## One-parameter double hybrids from linear splitting of the interaction

### Premises and conventions

Hartree atomic units are used, except in the final illustration. The electronic Hamiltonian of $N$ electrons with clamped nuclei is $\hat T+\hat V+\hat W$, where $\hat V=\sum_i v(\mathbf r_i)$ and $\hat W=\sum_{i<j}|\mathbf r_i-\mathbf r_j|^{-1}$. Wavefunctions $\Psi$ are antisymmetric and normalised, $n_\Psi$ is the density of $\Psi$, and $0<\lambda\le 1$. The premises are:

1. The constrained searches below attain their minima.
2. At zero interaction the minimiser for density $n$ is a single determinant $\Phi[n]$, unique up to a phase.
3. The density functionals have the functional derivatives that are used.
4. The single-determinant reference of Step 3 has a gap between occupied and virtual orbitals, and its linearised stationarity equation has no nonzero homogeneous solution orthogonal to the reference.

For each interaction strength define

$$F^\lambda[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\lambda\hat W|\Psi\rangle,\qquad F[n]=F^1[n],\qquad T_s[n]=F^0[n].$$

The Hartree energy is $E_H[n]=\tfrac12\iint n(\mathbf r)n(\mathbf r')/|\mathbf r-\mathbf r'|\,d\mathbf r\,d\mathbf r'$, and the exchange energy is $E_x[n]=\langle\Phi[n]|\hat W|\Phi[n]\rangle-E_H[n]$. Correlation at strength $\lambda$ is the remainder in

$$F^\lambda[n]=T_s[n]+\lambda\left(E_H[n]+E_x[n]\right)+E_c^\lambda[n],\qquad E_c[n]=E_c^1[n].\tag{1}$$

### Step 1. Splitting the interaction

Define the complement functional $\bar E^\lambda[n]=F[n]-F^\lambda[n]$. The ground-state energy is

$$E=\min_n\left\{F[n]+\int vn\,d\mathbf r\right\}=\min_n\left\{\min_{\Psi\to n}\langle\Psi|\hat T+\lambda\hat W|\Psi\rangle+\int vn\,d\mathbf r+\bar E^\lambda[n]\right\}.$$

The last two terms are constant during the inner search, so the two searches merge into one over all $\Psi$:

$$E=\min_\Psi\left\{\langle\Psi|\hat T+\hat V+\lambda\hat W|\Psi\rangle+\bar E^\lambda[n_\Psi]\right\}.\tag{2}$$

The part $\lambda\hat W$ is thus left to wavefunction theory. Subtracting (1) at strength $\lambda$ from (1) at full strength gives

$$\bar E^\lambda[n]=(1-\lambda)\left(E_H[n]+E_x[n]\right)+E_c[n]-E_c^\lambda[n].\tag{3}$$

### Step 2. Correlation at reduced strength by density scaling

For $\gamma>0$ let

$$\Psi_\gamma(\mathbf r_1,\dots,\mathbf r_N)=\gamma^{3N/2}\,\Psi(\gamma\mathbf r_1,\dots,\gamma\mathbf r_N),\qquad n_\gamma(\mathbf r)=\gamma^3n(\gamma\mathbf r),$$

with spin variables unchanged. The change of variables $\mathbf r_i\to\mathbf r_i/\gamma$ shows that $\Psi_\gamma$ is normalised and has density $(n_\Psi)_\gamma$. Two derivatives in $\hat T$ and one inverse length in $\hat W$ give

$$\langle\Psi_\gamma|\hat T|\Psi_\gamma\rangle=\gamma^2\langle\Psi|\hat T|\Psi\rangle,\qquad \langle\Psi_\gamma|\hat W|\Psi_\gamma\rangle=\gamma\langle\Psi|\hat W|\Psi\rangle.$$

Each $\Psi$ with density $n$ can be written as $\Psi=\Psi'_\lambda$, where $\Psi'=\Psi_{1/\lambda}$ has density $n_{1/\lambda}$. This correspondence is one-to-one, and

$$\langle\Psi|\hat T+\lambda\hat W|\Psi\rangle=\lambda^2\langle\Psi'|\hat T+\hat W|\Psi'\rangle .$$

Minimising both sides yields $F^\lambda[n]=\lambda^2F[n_{1/\lambda}]$.

The same map applied at zero interaction gives $T_s[n_{1/\lambda}]=\lambda^{-2}T_s[n]$ and, by uniqueness of the minimiser, $\Phi[n_{1/\lambda}]=(\Phi[n])_{1/\lambda}$ up to a phase. Hence $E_H+E_x$ at $n_{1/\lambda}$ is $\lambda^{-1}$ times its value at $n$. Inserting (1) at full strength for $F[n_{1/\lambda}]$,

$$F^\lambda[n]=T_s[n]+\lambda\left(E_H[n]+E_x[n]\right)+\lambda^2E_c[n_{1/\lambda}].$$

Comparison with (1) gives $E_c^\lambda[n]=\lambda^2E_c[n_{1/\lambda}]$, and (3) becomes

$$\boxed{\bar E^\lambda[n]=(1-\lambda)\left(E_H[n]+E_x[n]\right)+E_c[n]-\lambda^2E_c[n_{1/\lambda}]}\tag{4}$$

For a semilocal form $E_c[n]=\int n\,e_c(n,|\nabla n|)\,d\mathbf r$, the gradient of $n_{1/\lambda}$ at $\mathbf r$ is $\lambda^{-4}(\nabla n)(\mathbf r/\lambda)$. Substituting $\mathbf r\to\lambda\mathbf r$ in the integral gives

$$E_c[n_{1/\lambda}]=\int n\,e_c\!\left(\lambda^{-3}n,\ \lambda^{-4}|\nabla n|\right)d\mathbf r .$$

The scaled term therefore needs the original density and its gradient, with scaled arguments in $e_c$.

### Step 3. Single-determinant reference

Restrict the search in (2) to determinants:

$$E_{\rm ref}^\lambda=\min_\Phi\left\{\langle\Phi|\hat T+\hat V+\lambda\hat W|\Phi\rangle+\bar E^\lambda[n_\Phi]\right\}.\tag{5}$$

Let $\Phi_0$ be the minimiser and $n_0$ its density. Let $\hat v_{\rm HF}$ be the Hartree–Fock potential, Hartree plus nonlocal exchange, built from the occupied orbitals of $\Phi_0$. Stationarity under orthonormal orbital variations gives, in canonical form,

$$\left[-\tfrac12\nabla^2+v+\lambda\hat v_{\rm HF}+\frac{\delta\bar E^\lambda}{\delta n}[n_0]\right]\varphi_p=\varepsilon_p\varphi_p.\tag{6}$$

For any determinant $\langle\Phi|\hat W|\Phi\rangle=E_H[n_\Phi]+E_x^{\rm HF}[\Phi]$, where $E_x^{\rm HF}$ is the Fock exchange expression in the orbitals of $\Phi$. With (4), the Hartree parts add to one full $E_H$:

$$E_{\rm ref}^\lambda=\langle\Phi_0|\hat T+\hat V|\Phi_0\rangle+E_H[n_0]+\lambda E_x^{\rm HF}[\Phi_0]+(1-\lambda)E_x[n_0]+E_c[n_0]-\lambda^2E_c[(n_0)_{1/\lambda}].\tag{7}$$

The fraction of Fock exchange is $a_x=\lambda$.

### Step 4. Nonlinear second-order perturbation theory

Put $\hat V_{\rm HF}=\sum_i\hat v_{\rm HF}(i)$, kept fixed, and $\Delta\hat W=\hat W-\hat V_{\rm HF}$. Consider the stationary values $E_\alpha$, at states $\Psi_\alpha$ on the branch starting from $\Phi_0$, of

$$\mathcal E_\alpha[\Psi]=\langle\Psi|\hat T+\hat V+\lambda\hat V_{\rm HF}+\alpha\lambda\,\Delta\hat W|\Psi\rangle+\bar E^\lambda[n_\Psi].\tag{8}$$

At $\alpha=0$ the determinant $\Phi_0$ is stationary, because by (6) it is an eigenfunction of $\hat H_0$, the sum of the one-electron operators in (6). At $\alpha=1$ the functional is that of (2). The branch is assumed to have an expansion in $\alpha$, which is truncated at second order and evaluated at $\alpha=1$.

**Energy derivatives.** Since $\Psi_\alpha$ is stationary, the explicit dependence on $\alpha$ alone contributes to the first derivative:

$$\frac{dE_\alpha}{d\alpha}=\lambda\langle\Psi_\alpha|\Delta\hat W|\Psi_\alpha\rangle .$$

Write $\Psi_\alpha=\Phi_0+\alpha\Psi_1+O(\alpha^2)$ with $\langle\Phi_0|\Psi_1\rangle=0$. Integration over $\alpha$ gives

$$E^{(0)}+E^{(1)}=\mathcal E_0[\Phi_0]+\lambda\langle\Phi_0|\Delta\hat W|\Phi_0\rangle=E_{\rm ref}^\lambda,\qquad E^{(2)}=\lambda\,{\rm Re}\,\langle\Phi_0|\Delta\hat W|\Psi_1\rangle.\tag{9}$$

**First-order state.** Let $\mathcal E_0'$ be the eigenvalue of $\hat H_0$ for $\Phi_0$, and $\hat Q=1-|\Phi_0\rangle\langle\Phi_0|$. Linearising the stationarity condition of (8) gives

$$(\hat H_0-\mathcal E_0')\Psi_1=-\hat Q\left(\lambda\,\Delta\hat W+\hat V_1\right)\Phi_0,\qquad \hat V_1=\sum_i\int\frac{\delta^2\bar E^\lambda}{\delta n(\mathbf r_i)\,\delta n(\mathbf r')}[n_0]\;n_1(\mathbf r')\,d\mathbf r',\tag{10}$$

where $n_1=2\,{\rm Re}\,\langle\Phi_0|\hat n|\Psi_1\rangle$ is the first-order density and $\hat n$ the density operator. The term $\hat V_1$ carries the nonlinearity.

Let $i,j$ label occupied and $a,b$ virtual spin orbitals, and let $\langle pq\|rs\rangle$ be antisymmetrised Coulomb integrals. The Slater–Condon rules give:

- Single excitations: $\langle\Phi_i^a|\hat W|\Phi_0\rangle=\sum_j\langle aj\|ij\rangle=\langle a|\hat v_{\rm HF}|i\rangle=\langle\Phi_i^a|\hat V_{\rm HF}|\Phi_0\rangle$, so $\langle\Phi_i^a|\Delta\hat W|\Phi_0\rangle=0$.
- Double excitations: $\hat V_{\rm HF}$ is a one-electron operator and drops out, so $\langle\Phi_{ij}^{ab}|\Delta\hat W|\Phi_0\rangle=\langle ab\|ij\rangle$.
- Higher excitations: the matrix elements vanish, since $\hat W$ acts on two electrons at a time.

The operators $\hat V_1$ and $\hat n$ are also one-electron operators. Thus $\hat V_1$ drives single excitations alone, and $n_1$ depends on the single excitations in $\Psi_1$ alone. The singles part of (10) is therefore a homogeneous linear equation, whose solution is zero by premise 4. It follows that $n_1=0$ and $\hat V_1=0$. The doubles part gives

$$\Psi_1=-\lambda\sum_{i<j}\sum_{a<b}\frac{\langle ab\|ij\rangle}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}\,\Phi_{ij}^{ab}.$$

Insertion into (9) gives

$$E^{(2)}=\lambda^2E_c^{\rm MP2},\qquad E_c^{\rm MP2}=-\sum_{i<j}\sum_{a<b}\frac{|\langle ij\|ab\rangle|^2}{\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j}.\tag{11}$$

One factor $\lambda$ comes from the perturbation in the energy and one from the first-order state. The MP2 weight is $a_c=\lambda^2$. The orbitals and orbital energies in $E_c^{\rm MP2}$ are those of (6), so $E_c^{\rm MP2}$ itself also depends on $\lambda$.

### Step 5. The double hybrids

Adding (7) and (11) gives the density-scaled one-parameter double hybrid. Its exchange-correlation energy is

$$E_{xc}^{\rm DS,\lambda}=\lambda E_x^{\rm HF}+(1-\lambda)E_x[n]+E_c[n]-\lambda^2E_c[n_{1/\lambda}]+\lambda^2E_c^{\rm MP2}.\tag{12}$$

Neglecting density scaling means setting $E_c[n_{1/\lambda}]\approx E_c[n]$, in the energy and in (6). Step 4 is unchanged, because it uses the complement as a differentiable density functional without reference to its form. The result is

$$\boxed{E_{xc}^{\lambda}=\lambda E_x^{\rm HF}+(1-\lambda)E_x[n]+(1-\lambda^2)E_c[n]+\lambda^2E_c^{\rm MP2}}\tag{13}$$

This is a double hybrid with $a_x=\lambda$ and $a_c=\lambda^2=a_x^2$.

**Bounds on the neglected term.** At a fixed density and fixed orbitals, (12) minus (13) is

$$\delta=\lambda^2\left(E_c[n]-E_c[n_{1/\lambda}]\right)=\lambda^2E_c[n]-E_c^\lambda[n].$$

As a minimum of functions linear in $\lambda$, $F^\lambda[n]$ is concave in $\lambda$. By (1), so is $E_c^\lambda[n]$, and $E_c^0[n]=0$. Hence $E_c^\lambda[n]\ge\lambda E_c[n]$. Using $\Phi[n]$ as a trial state in $F^\lambda[n]$ gives $E_c^\lambda[n]\le0$. For the exact correlation functional, therefore,

$$-\lambda^2|E_c[n]|\le\delta\le\lambda(1-\lambda)|E_c[n]|.\tag{14}$$

### Numerical illustration

Take a model closed-shell diatomic molecule with the electron count of N$_2$, at $\lambda=$ 0.75. Its energy components are assumed, so the results belong to the model and are not computed properties of N$_2$. The density and orbitals are held fixed when (12) and (13) are compared.

| Component | Assumed value / eV | Weight in (13) |
|---|---|---|
| $E_x^{\rm HF}$ | −355 | 0.75 |
| $E_x[n]$ | −354 | 0.25 |
| $E_c[n]$ | −13 | 0.4375 |
| $E_c^{\rm MP2}$ | −12 | 0.5625 |

Equation (13) gives $E_{xc}^\lambda=$ -367.19 eV.

For the scaled version, assume the dependence

$$E_c[n_\gamma]=E_c[n]\,\frac{(1+\kappa)\gamma}{\gamma+\kappa}$$

with an assumed $\kappa=$ 0.2. At $\gamma=1/\lambda$ this gives $E_c[n_{1/\lambda}]=$ -13.57 eV, and (12) gives $E_{xc}^{\rm DS,\lambda}=$ -366.87 eV. The difference is $\delta=$ 0.32 eV. It lies between the bounds of (14), which are -7.31 eV and 2.44 eV. In this model, neglecting density scaling lowers the energy by 0.32 eV.

The difference $\delta$ grows towards the upper bound of (14) as $\kappa$ increases, and it falls to zero at both ends of the $\lambda$ range. The curves show $\delta$ against $\lambda$ for $\kappa=$ 0.2, 1 and 5, together with that bound, at fixed $E_c[n]=$ −13 eV. The lower bound is negative and is not drawn.

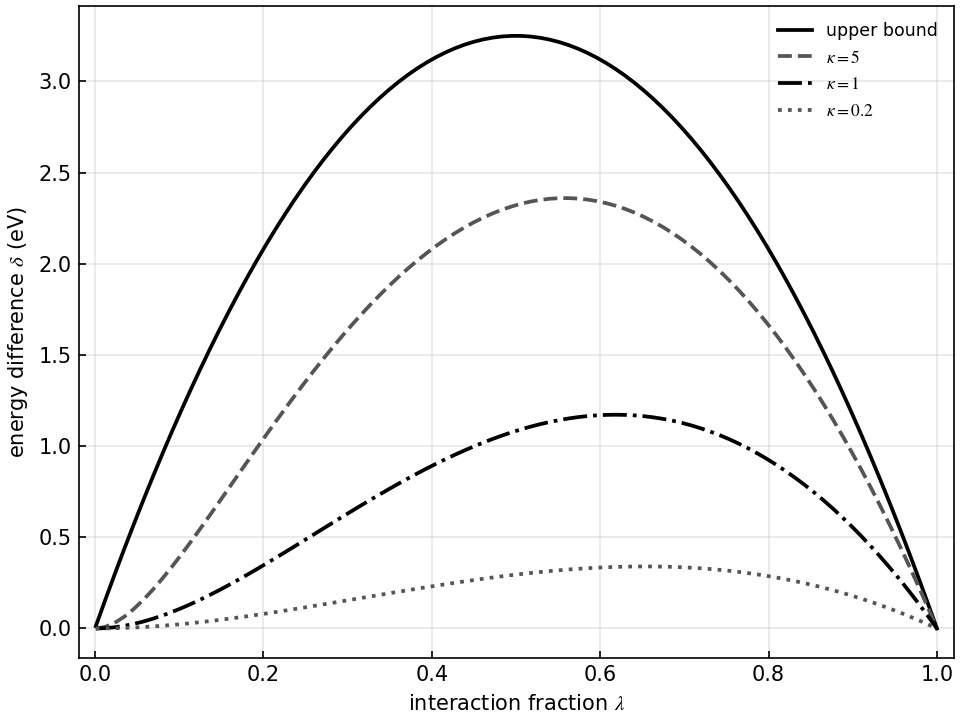

